# Weighing a phonon with a stopwatch

The energy of a phonon is usually measured by scattering: send neutrons into a crystal and see how much energy they lose. Let's get it from arrival times instead. A hot electron in silicon sheds 0.252 eV by emitting phonons one at a time, at random, with a constant mean wait $\tau$. Imagine timing many such electrons, one by one.

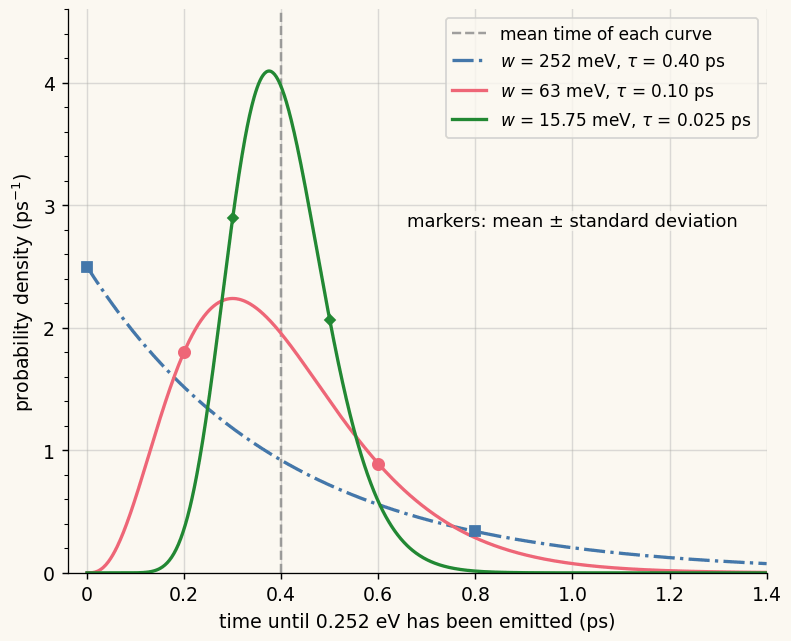

## What the average hides

Find the dashed line. All three curves have their mean there, because I chose the phonon energy $w$ and the wait $\tau$ in the same proportion: large packets rarely, or small packets often. The red curve stands for one of silicon's most energetic phonons, with a realistic wait; the other two pairs of $w$ and $\tau$ are invented for comparison. The average time gives us the ratio $w/\tau$, but not $w$ itself.

## What the spread reveals

Now look at the two red circles. Halve their horizontal separation: that is the standard deviation $\Delta t$. Divide it by the mean time $\langle t\rangle$, and keep your number.

For $n$ independent waits, the means add to $n\tau$, but it is the variances that add, so $\Delta t=\sqrt n\,\tau$. Your number is therefore $1/\sqrt n$. Since $n$ packets make up the whole 0.252 eV,

$$w=0.252\ \text{eV}\times\left(\frac{\Delta t}{\langle t\rangle}\right)^2 .$$

Square your number, multiply, and compare with the legend. You have found an energy quantum using only times and the total energy lost. Then try the green diamonds: their separation is half as large, so the quantum is four times smaller.

In a better model of silicon, emission slows as the electron cools. Counting emission alone, the mean becomes 0.585 ps and the spread 0.31 ps, and our formula returns about 70 meV instead of 63. The error has a definite direction: unequal waits always widen the relative spread, so the stopwatch makes the phonon look too heavy.